\section*{Square-root filling of a wafer by kick-out diffusion}

\subsection*{Premises}

A metal M dissolves in silicon as an interstitial atom $\mathrm{M}_i$ and as a substitutional atom $\mathrm{M}_s$. The two forms convert by the kick-out reaction
\begin{equation}
\mathrm{M}_i \rightleftharpoons \mathrm{M}_s+\mathrm{I},
\label{eq:reaction}
\end{equation}
in which the metal takes a lattice site and the displaced silicon atom becomes a self-interstitial I. The number densities of the three species are $C_i$, $C_s$ and $C_I$. The superscript eq marks their values in equilibrium with the metal source and a free surface at the annealing temperature. The wafer fills $|x|\le d/2$, and the densities depend on the depth coordinate $x$ and the time $t$. The quantity sought is the midplane content $C_m(t)=C_s(0,t)$.

\begin{itemize}
\item[P1.] The temperature is uniform and constant, and all species are dilute. $\mathrm{M}_i$ and I obey Fick's law with constant diffusivities $D_i$ and $D_I$. $\mathrm{M}_s$ is immobile.
\item[P2.] Reaction \eqref{eq:reaction} is the sole bulk reaction. No vacancies, dislocations or precipitates absorb or emit any of the species.
\item[P3.] The reaction is in local equilibrium, so the law of mass action holds at each point:
\begin{equation}
\frac{C_sC_I}{C_i}=\frac{C_s^{\mathrm{eq}}C_I^{\mathrm{eq}}}{C_i^{\mathrm{eq}}}.
\label{eq:massaction}
\end{equation}
\item[P4.] For $t>0$ both faces hold $C_i=C_i^{\mathrm{eq}}$ and $C_I=C_I^{\mathrm{eq}}$. By \eqref{eq:massaction} they also hold $C_s=C_s^{\mathrm{eq}}$.
\item[P5.] The mobile species are quasi-steady: $|\partial_tC_i|$ and $|\partial_tC_I|$ are small compared with $|\partial_tC_s|$.
\item[P6.] The outflow of self-interstitials limits the reaction, in the sense that
\begin{equation}
r\equiv\frac{D_IC_I^{\mathrm{eq}}}{D_iC_i^{\mathrm{eq}}}\ll\frac{C_s}{C_s^{\mathrm{eq}}}.
\label{eq:r}
\end{equation}
\item[P7.] At $t=0$ the interior has a uniform content $C_0$, with $0<C_0<C_s^{\mathrm{eq}}$, and P3, P5 and P6 already hold there.
\end{itemize}

\subsection*{The effective diffusivity}

Let $g$ be the net forward rate of \eqref{eq:reaction} per unit volume. Each forward event removes one $\mathrm{M}_i$ and creates one $\mathrm{M}_s$ and one I. By P1 and P2,
\begin{equation}
\partial_tC_s=g,\qquad
\partial_tC_i=D_i\,\partial_x^2C_i-g,\qquad
\partial_tC_I=D_I\,\partial_x^2C_I+g.
\end{equation}
Eliminate $g$ and drop $\partial_tC_i$ and $\partial_tC_I$ by P5:
\begin{equation}
\partial_tC_s=D_i\,\partial_x^2C_i=-D_I\,\partial_x^2C_I.
\label{eq:balance}
\end{equation}
A volume element thus gains one substitutional atom for each metal interstitial that enters and each self-interstitial that leaves.

By \eqref{eq:balance} the sum $D_iC_i+D_IC_I$ has zero second derivative and is linear in $x$. By P4 it has the same value on both faces, so it is constant:
\begin{equation}
D_i\,(C_i^{\mathrm{eq}}-C_i)=D_I\,(C_I-C_I^{\mathrm{eq}}).
\label{eq:sum}
\end{equation}
Put $a=C_i/C_i^{\mathrm{eq}}$, $c=C_s/C_s^{\mathrm{eq}}$ and $y=C_I/C_I^{\mathrm{eq}}$. Equation \eqref{eq:massaction} becomes $a=cy$, and \eqref{eq:sum} becomes $1-a=r(y-1)$. Solving the pair gives
\begin{equation}
y=\frac{1+r}{c+r},\qquad 1-a=\frac{r\,(1-c)}{c+r}.
\label{eq:ya}
\end{equation}
Hence $C_I$ is a function of the local $C_s$, and the chain rule turns \eqref{eq:balance} into a diffusion equation for the immobile species:
\begin{equation}
\partial_tC_s=\partial_x\bigl(D_{\mathrm{eff}}\,\partial_xC_s\bigr),\qquad
D_{\mathrm{eff}}=-D_I\frac{dC_I}{dC_s}
=\frac{D_IC_I^{\mathrm{eq}}}{C_s^{\mathrm{eq}}}\,\frac{1+r}{(c+r)^2}.
\label{eq:general}
\end{equation}
This equation has a positive diffusivity and no source. The maximum principle therefore confines its solution between the initial and boundary values:
\begin{equation}
C_0\le C_s\le C_s^{\mathrm{eq}}.
\label{eq:range}
\end{equation}

Now use P6, $r\ll c\le1$. By \eqref{eq:ya}, $1-a<r/c\ll1$: the interstitial metal is saturated throughout the wafer. To leading order in $r/c$,
\begin{equation}
C_I=\frac{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}{C_s},\qquad
D_{\mathrm{eff}}=\frac{A}{C_s^2},\qquad
A\equiv D_IC_I^{\mathrm{eq}}C_s^{\mathrm{eq}}.
\label{eq:deff}
\end{equation}
Where the substitutional content is low, the self-interstitials are supersaturated and $D_{\mathrm{eff}}$ is large.

P5 can now be written as a condition on $C_s$. Differentiating \eqref{eq:deff} and \eqref{eq:sum} with respect to time gives
\begin{equation}
\left|\frac{\partial_tC_I}{\partial_tC_s}\right|=\frac{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}{C_s^2}\equiv\epsilon,\qquad
\left|\frac{\partial_tC_i}{\partial_tC_s}\right|=\frac{D_I}{D_i}\,\epsilon.
\label{eq:eps}
\end{equation}
For $D_i\ge D_I$, P5 and P6 therefore amount to
\begin{equation}
C_s\gg\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}},\qquad C_s\gg r\,C_s^{\mathrm{eq}}.
\label{eq:conditions}
\end{equation}
For $D_i<D_I$ the first scale is multiplied by $\sqrt{D_I/D_i}$. By \eqref{eq:deff}, $\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}$ is the content at which $\mathrm{M}_s$ and I are equally numerous. By \eqref{eq:range}, conditions met by $C_0$ stay met at all later times.

Since $C_s^{-2}\partial_xC_s=-\partial_x(1/C_s)$, the premises lead to the reduced problem
\begin{equation}
\partial_tC_s=-A\,\partial_x^2\!\left(\frac1{C_s}\right),\qquad
C_s(\pm d/2,t)=C_s^{\mathrm{eq}},\qquad C_s(x,0)=C_0.
\label{eq:reduced}
\end{equation}
The maximum principle gives \eqref{eq:range} for this problem as well.

\subsection*{A separable solution}

Seek an auxiliary solution $\Phi$ of the differential equation in \eqref{eq:reduced} that is even in $x$ and becomes infinite at $x=\pm L/2$, with the width $L$ left free. Write
\begin{equation}
\Phi(x,t)=\frac{S(t)}{u(x)},\qquad u(0)=1,\quad u'(0)=0,\quad u(\pm L/2)=0,
\label{eq:ansatz}
\end{equation}
with $u>0$ for $|x|<L/2$. Then $S$ is the midplane value of $\Phi$. Substitution gives $\dot S/u=-Au''/S$, or
\begin{equation}
S\dot S=-A\,u\,u''=Ak^2.
\label{eq:separated}
\end{equation}
The first member depends on $t$ and the second on $x$, so both equal a constant. The constant is positive, because $u$ falls from 1 to 0 with zero initial slope and must have $u''<0$ somewhere. Take $k>0$.

\emph{Space part.} Multiply $u''=-k^2/u$ by $2u'$ and integrate from the midplane, using \eqref{eq:ansatz}:
\begin{equation}
(u')^2=-2k^2\ln u.
\label{eq:first}
\end{equation}
Since $u''<0$, the slope $u'$ is negative for $x>0$. Separate the variables and substitute $u=e^{-s^2}$ with $s\ge0$:
\begin{equation}
|x|=\frac1k\int_u^1\frac{d\tilde u}{\sqrt{-2\ln\tilde u}}
=\frac{\sqrt2}{k}\int_0^s e^{-\tilde s^2}\,d\tilde s
=\frac1k\sqrt{\frac\pi2}\;\operatorname{erf}s.
\label{eq:xs}
\end{equation}
Here $\operatorname{erf}s=(2/\sqrt\pi)\int_0^se^{-\tilde s^2}d\tilde s$. At $|x|=L/2$ the function $u$ vanishes, so $s\to\infty$ and $\operatorname{erf}s\to1$. This fixes the separation constant:
\begin{equation}
k=\frac{\sqrt{2\pi}}{L}.
\label{eq:k}
\end{equation}

\emph{Time part.} By \eqref{eq:separated} and \eqref{eq:k}, $d(S^2)/dt=2Ak^2=4\pi A/L^2$. With $S(0)=S_0$ the auxiliary solution is
\begin{equation}
\Phi=S(t)\,e^{s^2},\qquad
\operatorname{erf}s=\frac{2|x|}{L},\qquad
S(t)=\sqrt{S_0^2+\frac{4\pi At}{L^2}}.
\label{eq:phi}
\end{equation}
For $L=d$ and $S_0=0$ its midplane value is
\begin{equation}
C_{\mathrm{sq}}(t)\equiv\frac2d\sqrt{\pi At}.
\label{eq:csq}
\end{equation}

\subsection*{Bounds on the midplane content}

The function $\Phi$ meets neither the boundary values nor the initial value in \eqref{eq:reduced}. It is tied to the solution $C_s$ of that problem by a comparison argument.

\emph{Comparison.} Take $L\ge d$, and put $w=1/C_s$ and $v=1/\Phi=u/S$. Since $\partial_tw=-w^2\partial_tC_s$, the differential equation reads $\partial_tw=Aw^2\partial_x^2w$, and $v$ obeys the same equation. The difference $z=w-v$ then satisfies
\begin{equation}
\partial_tz=Aw^2\,\partial_x^2z+A\,(w+v)\,(\partial_x^2v)\,z.
\label{eq:z}
\end{equation}
Inside the wafer $\partial_x^2v=-k^2/(Su)<0$, so the coefficient of $z$ is negative.

Let $z\ge0$ at the start of a time interval and on both faces during it. Suppose $z$ became negative. It would then have a negative minimum at an interior $x$, after the start and at latest at the end of the interval. At that point $\partial_tz\le0$ and $\partial_x^2z\ge0$, while the last term of \eqref{eq:z} is positive. The left side would be at most zero and the right side positive, a contradiction. The same argument applies to $-z$. An ordering of $C_s$ and $\Phi$ that holds at the start and on the faces therefore holds throughout the wafer for the whole interval.

\emph{Upper bound.} Choose $L=d$ and $S_0=C_0$. At $t=0$, $\Phi=C_0/u\ge C_0$. Towards the faces $\Phi$ grows without limit, whereas $C_s\le C_s^{\mathrm{eq}}$. Hence $C_s\le\Phi$, and at the midplane
\begin{equation}
C_m\le\sqrt{C_{\mathrm{sq}}^2+C_0^2}.
\label{eq:upper}
\end{equation}

\emph{Lower bound.} Fix a time $t$, and choose $S_0=0$ and $L>d$. On the faces of the wafer the parameter $s$ now has a finite value $s_f$, with $\operatorname{erf}s_f=d/L$. By \eqref{eq:phi} the midplane value of $\Phi$ is $(d/L)\,C_{\mathrm{sq}}=C_{\mathrm{sq}}\operatorname{erf}s_f$, and its face value is larger by the factor $e^{s_f^2}$. Select $L$ so that the face value reaches $C_s^{\mathrm{eq}}$ at the chosen time:
\begin{equation}
e^{s_f^2}\operatorname{erf}s_f=\frac{C_s^{\mathrm{eq}}}{C_{\mathrm{sq}}(t)}.
\label{eq:sf}
\end{equation}
The left side rises monotonically from 0 to $\infty$ with $s_f$, so there is one root. At earlier times the face value of $\Phi$ is below $C_s^{\mathrm{eq}}$, because $S$ increases with time. Towards time zero $\Phi$ vanishes uniformly across the wafer, whereas $C_s\ge C_0$. Hence $\Phi\le C_s$ up to the chosen time, and
\begin{equation}
C_m\ge C_{\mathrm{sq}}\operatorname{erf}s_f.
\label{eq:lower}
\end{equation}

\emph{Size of the deviation.} In the tail integral of the error function, $1\le\tilde s/s_f$. Inserting this factor, integrating and using \eqref{eq:sf} gives
\begin{equation}
1-\operatorname{erf}s_f=\frac2{\sqrt\pi}\int_{s_f}^\infty e^{-\tilde s^2}d\tilde s
<\frac{e^{-s_f^2}}{\sqrt\pi\,s_f}
<\frac{C_{\mathrm{sq}}}{\sqrt\pi\,s_f\,C_s^{\mathrm{eq}}}.
\end{equation}
Apply $\sqrt{1+q^2}\le1+q^2/2$ to \eqref{eq:upper}, with $q=C_0/C_{\mathrm{sq}}$. The two bounds then yield
\begin{equation}
-\frac{C_{\mathrm{sq}}}{\sqrt\pi\,s_f\,C_s^{\mathrm{eq}}}
<\frac{C_m}{C_{\mathrm{sq}}}-1
\le\frac{C_0^2}{2C_{\mathrm{sq}}^2}.
\label{eq:error}
\end{equation}
The right member vanishes as $C_0/C_{\mathrm{sq}}\to0$. The left member vanishes as $C_{\mathrm{sq}}/C_s^{\mathrm{eq}}\to0$, since $s_f$ then grows without limit.

\subsection*{Result and consequences}

Under P1--P7 the midplane content follows the square-root law
\begin{equation}
\boxed{\,C_m\simeq\frac2d\sqrt{\pi D_IC_I^{\mathrm{eq}}C_s^{\mathrm{eq}}\,t}\,}
\qquad\text{for}\quad C_0\ll C_{\mathrm{sq}}\ll C_s^{\mathrm{eq}}.
\label{eq:result}
\end{equation}
Its relative deviation from the solution of the reduced problem is bounded by \eqref{eq:error}. Define
\begin{equation}
D^*=\frac{D_IC_I^{\mathrm{eq}}}{C_s^{\mathrm{eq}}},\qquad
t_*=\frac{d^2}{4\pi D^*},\qquad
t_0=t_*\left(\frac{C_0}{C_s^{\mathrm{eq}}}\right)^2.
\label{eq:times}
\end{equation}
The law then reads $C_m\simeq C_s^{\mathrm{eq}}\sqrt{t/t_*}$, and its window is $t_0\ll t\ll t_*$. Within this window:

\begin{itemize}
\item The time needed to reach a given content is proportional to $d^2$ and independent of $D_i$ and $C_i^{\mathrm{eq}}$.
\item $D_I$ and $C_I^{\mathrm{eq}}$ enter through their product. A known $C_m(t)$ and $C_s^{\mathrm{eq}}$ determine it as $D_IC_I^{\mathrm{eq}}\simeq d^2C_m^2/(4\pi C_s^{\mathrm{eq}}t)$.
\item By \eqref{eq:deff}, the midplane supersaturation of self-interstitials is $C_I/C_I^{\mathrm{eq}}=C_s^{\mathrm{eq}}/C_m\simeq\sqrt{t_*/t}$. It falls as the wafer fills.
\item At fixed $|x|<d/2$ both bounding solutions tend to \eqref{eq:phi} with $L=d$ and $S_0=0$. The profile is therefore U-shaped, with $\operatorname{erf}\sqrt{\ln(C_s/C_m)}\simeq2|x|/d$. At $|x|=d/4$ this gives $C_s/C_m\simeq 1.26$.
\end{itemize}

For $t>t_*$ the value $C_{\mathrm{sq}}$ exceeds $C_s^{\mathrm{eq}}$, which \eqref{eq:range} forbids for $C_m$. Near saturation put $C_s=C_s^{\mathrm{eq}}-\eta$ with $\eta\ll C_s^{\mathrm{eq}}$. To first order \eqref{eq:reduced} becomes $\partial_t\eta=D^*\partial_x^2\eta$, with $\eta=0$ on the faces. Its slowest mode is $\cos(\pi x/d)\,e^{-t/\tau}$, so the final approach is exponential, with
\begin{equation}
\tau=\frac{d^2}{\pi^2D^*}=\frac4\pi\,t_*.
\label{eq:tau}
\end{equation}

\subsection*{Illustration: a model of gold in a silicon slice}

Take a slice of thickness $d=1$~mm, annealed at $1050\,^\circ$C with a gold source on both faces. The following round values are assumed for this temperature, and the results are those of the model.

\begin{itemize}
\item Self-interstitials: $D_I=10^{-5}$~cm$^2$/s and $C_I^{\mathrm{eq}}=2 \times 10^{12}$~cm$^{-3}$.
\item Interstitial gold: $D_i=2 \times 10^{-5}$~cm$^2$/s and $C_i^{\mathrm{eq}}=5 \times 10^{14}$~cm$^{-3}$.
\item Substitutional gold: $C_s^{\mathrm{eq}}=2 \times 10^{16}$~cm$^{-3}$ and $C_0=10^{15}$~cm$^{-3}$.
\end{itemize}

These give $r=0.0020$ and $\sqrt{C_I^{\mathrm{eq}}C_s^{\mathrm{eq}}}=2.0 \times 10^{14}$~cm$^{-3}$, with $D_i>D_I$. At the starting content the small parameters of P5 and P6 are $\epsilon=0.040$ and $r/c=0.040$, and both decrease as $C_s$ rises. Conditions \eqref{eq:conditions} are thus met.

From \eqref{eq:times}, $D^*=1.0 \times 10^{-9}$~cm$^2$/s, and the window lies between $t_0=1990$~s and $t_*=7.96 \times 10^{5}$~s. The table lists $C_{\mathrm{sq}}$ from \eqref{eq:csq}, the root of \eqref{eq:sf}, and the bounds \eqref{eq:lower} and \eqref{eq:upper} on $C_m/C_{\mathrm{sq}}$ for the reduced problem.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $C_{\mathrm{sq}}$ (cm$^{-3}$) & $s_f$ & lower bound & upper bound\\
\hline
$5000$ & $1.59 \times 10^{15}$ & $1.60$ & $0.976$ & $1.182$\\
$20000$ & $3.17 \times 10^{15}$ & $1.38$ & $0.948$ & $1.049$\\
$80000$ & $6.34 \times 10^{15}$ & $1.13$ & $0.889$ & $1.012$\\
$320000$ & $1.27 \times 10^{16}$ & $0.847$ & $0.769$ & $1.003$\\
\hline
\end{tabular}
\end{center}

Each fourfold step in time doubles $C_{\mathrm{sq}}$. In the first row most of the gap between the bounds comes from the starting content; in the last row most of it comes from the finite face value.

The square-root law is compared with the bounds \eqref{eq:lower} and \eqref{eq:upper} on $C_m$ in the figure, as functions of time for the slice with $d=1$~mm and $C_0=10^{15}$~cm$^{-3}$. Well inside the window between $t_0=1990$~s and $t_*=7.96 \times 10^{5}$~s, the two bounds enclose the law closely. For $t\ll t_0$ the upper bound levels off at $C_0$, while towards $t_*$ the lower bound bends away from the law and stays below $C_s^{\mathrm{eq}}$.

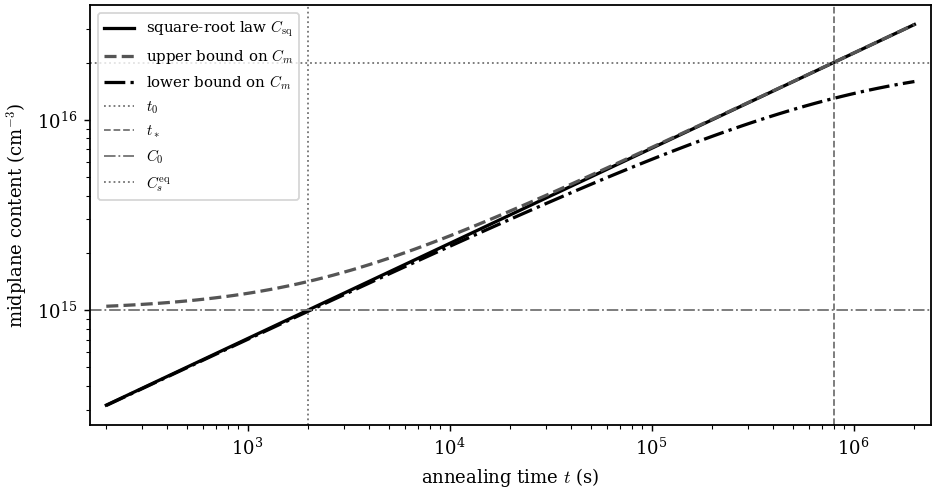

At $t=20000$~s the square-root law gives a midplane content of $3.17 \times 10^{15}$~cm$^{-3}$. This is $15.9$\,\% of $C_s^{\mathrm{eq}}$ and corresponds to a self-interstitial supersaturation of $6.3$. The midplane content of the reduced problem lies at most $5.2$\,\% below and at most $4.9$\,\% above this value.